# Charge-cloud width in an overdepleted silicon sensor

Dear colleague,

The sideways spread of a charge packet that crosses your sensor follows from the field at the two faces and the doping between them. The mobility drops out. Here is the derivation, with its premises first.

## Premises and conventions

Let $x$ run from the back face, $x=0$, to the collecting face, $x=d$, and let $y$ be an axis parallel to the faces. The width $\sigma$ is the standard deviation of the carrier positions along $y$. The charge $q>0$ is the elementary charge, and $E(x)>0$ is the magnitude of the field that pushes the carriers towards the collector.

1. The bulk is fully depleted, with a uniform density $N$ of ionised dopants and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Mobile charge adds nothing to the space charge, so the carriers of the packet do not repel one another.
2. The field points along $x$ and depends on $x$ alone, right up to the collecting plane.
3. The pixels collect holes from an n-type bulk, or electrons from a p-type bulk. In both cases $E$ grows towards the collector.
4. The packet starts at the back face with zero width. All its carriers share the depth given by the drift motion $dx/dt=\mu E$; diffusion along $x$ is left out, and no carriers are lost.
5. At every depth the transverse diffusion coefficient obeys the Einstein relation $D=\mu kT/q$. The mobility $\mu$ may depend on the field.

The voltage $V$ means the whole electrostatic potential drop across the bulk, including any built-in part.

## From diffusion to an integral over depth

Let $p(y,t)$ be the normalised distribution of the carriers along $y$. There is no transverse field, so transverse motion is pure diffusion:

$$\frac{\partial p}{\partial t}=D(t)\,\frac{\partial^2 p}{\partial y^2}. \tag{1}$$

Here $D(t)$ is the diffusion coefficient at the depth the packet has reached. The mean of $y$ stays at its starting value, which we set to zero. Multiply (1) by $y^2$ and integrate by parts twice. The boundary terms vanish because $p$ and its slope decay rapidly at large $|y|$, and what remains is

$$\frac{d\sigma^2}{dt}=D\int_{-\infty}^{\infty}y^2\,\frac{\partial^2p}{\partial y^2}\,dy
=2D\int_{-\infty}^{\infty}p\,dy=2D. \tag{2}$$

For a packet that starts at a point, the solution of (1) is the Gaussian

$$p=\frac{1}{\sqrt{2\pi\sigma^2}}\,e^{-y^2/(2\sigma^2)},$$

with $\sigma^2$ growing according to (2).

Now replace time by depth. Since $dt=dx/(\mu E)$, the variance on arrival is

$$\sigma^2=\int_0^d\frac{2D}{\mu E}\,dx=\frac{2kT}{q}\int_0^d\frac{dx}{E(x)}. \tag{3}$$

This is where the mobility disappears: a faster carrier spends less time in each slice, but diffuses faster by the same factor. The cancellation takes place slice by slice, so it survives a field-dependent mobility under premise 5.

## Putting in the field

For holes in an n-type bulk, the field points along $+x$ and the donor charge density is $+qN$. Gauss's law gives

$$\frac{dE}{dx}=\frac{qN}{\varepsilon}. \tag{4}$$

For electrons in a p-type bulk, both the field and the space charge change sign, and the magnitude $E$ obeys the same equation. Write $E_1=E(0)$ and $E_2=E(d)$. Overdepletion means $E_1>0$, so the integrand in (3) stays finite. Using (4) to change the variable from $x$ to $E$,

$$\int_0^d\frac{dx}{E}=\frac{\varepsilon}{qN}\int_{E_1}^{E_2}\frac{dE}{E}
=\frac{\varepsilon}{qN}\ln\frac{E_2}{E_1}.$$

Insert this into (3):

$$\boxed{\;\sigma^2=2L_D^2\,\ln\frac{E_2}{E_1},\qquad L_D^2=\frac{\varepsilon kT}{q^2N}\;} \tag{5}$$

The length $L_D$ is the Debye length formed with the dopant density.

## Writing it in terms of bias

You set a voltage rather than two fields. Integrating the linear field gives

$$V=E_1d+\frac{qNd^2}{2\varepsilon}.$$

The depletion voltage $V_d$ is the value at which $E_1$ reaches zero:

$$V_d=\frac{qNd^2}{2\varepsilon}. \tag{6}$$

Therefore

$$E_1=\frac{V-V_d}{d},\qquad E_2=E_1+\frac{qNd}{\varepsilon}=\frac{V+V_d}{d}. \tag{7}$$

Equation (6) also turns the Debye length into $L_D^2=kTd^2/(2qV_d)$. With $r=V_d/V$, where $0<r<1$, and the identity $\ln[(1+r)/(1-r)]=2\,\mathrm{artanh}\,r$, equation (5) becomes

$$\sigma^2=\frac{2kT}{qV}\,d^2\;\frac{\mathrm{artanh}\,r}{r}
=\frac{2kT}{qV}\,d^2\left(1+\frac{r^2}{3}+\frac{r^4}{5}+\cdots\right). \tag{8}$$

As $r\to0$ the ratio of the two face fields tends to 1, the bracket tends to 1, and

$$\sigma\to\sigma_u=d\sqrt{\frac{2kT}{qV}}. \tag{9}$$

This is the nearly-uniform-field formula. Every correction term in (8) is positive, so $\sigma>\sigma_u$ at any finite overdepletion.

There is a reason for that sign which does not depend on uniform doping. By the Cauchy–Schwarz inequality,

$$d^2=\left(\int_0^d\sqrt{E}\,\frac{1}{\sqrt{E}}\,dx\right)^2\le V\int_0^d\frac{dx}{E}.$$

Together with (3), this gives $\sigma\ge\sigma_u$ for every positive planar field profile with the same $V$ and $d$. Each slice adds variance in proportion to $1/E$. Compared with the uniform field $V/d$, the variance gained where the field is weaker at least balances the variance saved where it is stronger.

## Your sensor at twice depletion

For $V=2V_d$, equation (7) gives $E_2/E_1=3$, whatever the doping. Hence

$$\sigma=L_D\sqrt{2\ln3},\qquad \frac{\sigma}{\sigma_u}=\sqrt{\ln3}. \tag{10}$$

At fixed doping and temperature the thickness has dropped out of $\sigma$. A thicker sensor needs a depletion voltage larger in proportion to $d^2$, and holding $V/V_d$ fixed supplies exactly the field that compensates for the longer path.

Take $d=$ 300 µm and $T=$ 300 K, with an assumed dopant density $N=$ 10¹² cm⁻³. The static dielectric constant of silicon is $\varepsilon_r=$ 11.7 at 300 K (compiled value, Ioffe Institute). The steps are then:

- From (6), the depletion voltage is 69.6 V, so the bias is $V=$ 139 V.
- From (7), the field rises from 2320 V/cm at the back to 6960 V/cm at the collector.
- The Debye length is $L_D=$ 4.09 µm.
- From (5), the width on arrival is $\sigma=$ 6.06 µm.
- The uniform-field formula (9) gives $\sigma_u=$ 5.78 µm, which is too small by a factor of 0.954.

To turn the width into cross-talk, suppose the packet is centred a distance $b$ from a straight pixel boundary, and each carrier is collected by the pixel at its point of arrival. Integrating the Gaussian beyond the boundary gives the share of charge that lands on the other side:

$$f=\int_b^\infty p\,dy=\frac12\,\mathrm{erfc}\!\left(\frac{b}{\sqrt2\,\sigma}\right). \tag{11}$$

For $b=$ 10 µm this share is 4.95 %. Using $\sigma_u$ in place of $\sigma$ would give 4.19 %. These widths and shares belong to the model with the assumed doping; the ratio $\sigma/\sigma_u=$ 1.048 at twice depletion does not depend on that assumption.

The width on arrival is plotted against bias, from the full result (8) and from the uniform-field formula (9), with $d=$ 300 µm, $T=$ 300 K, $\varepsilon_r=$ 11.7 and the assumed $N=$ 10¹² cm⁻³ held fixed. Both widths shrink as the bias rises; the full result stays above the uniform-field one, and the gap between them widens towards depletion.

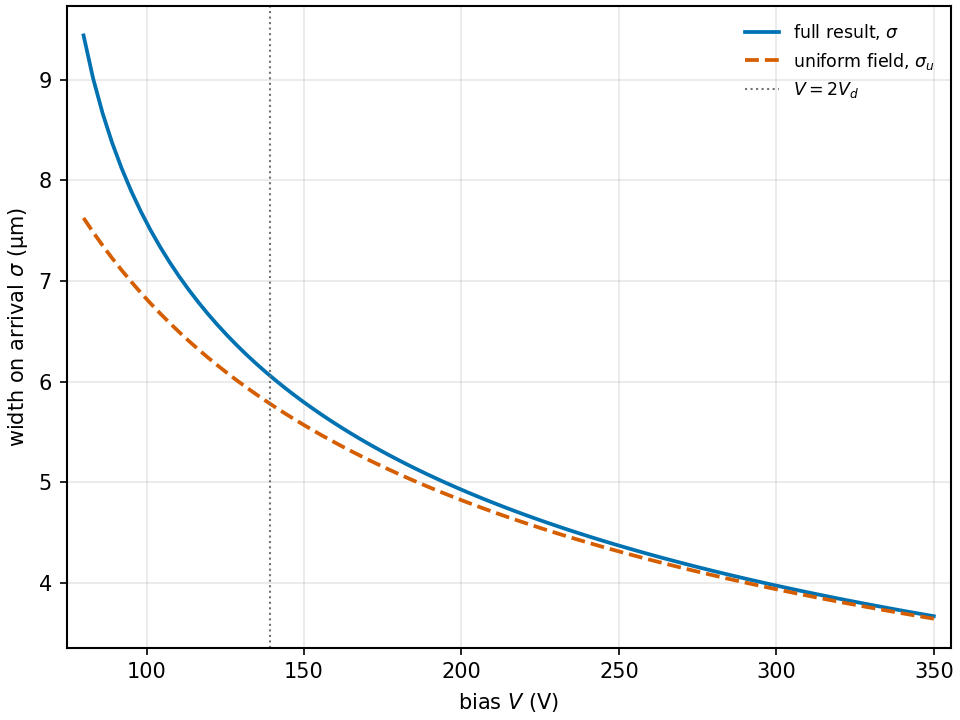

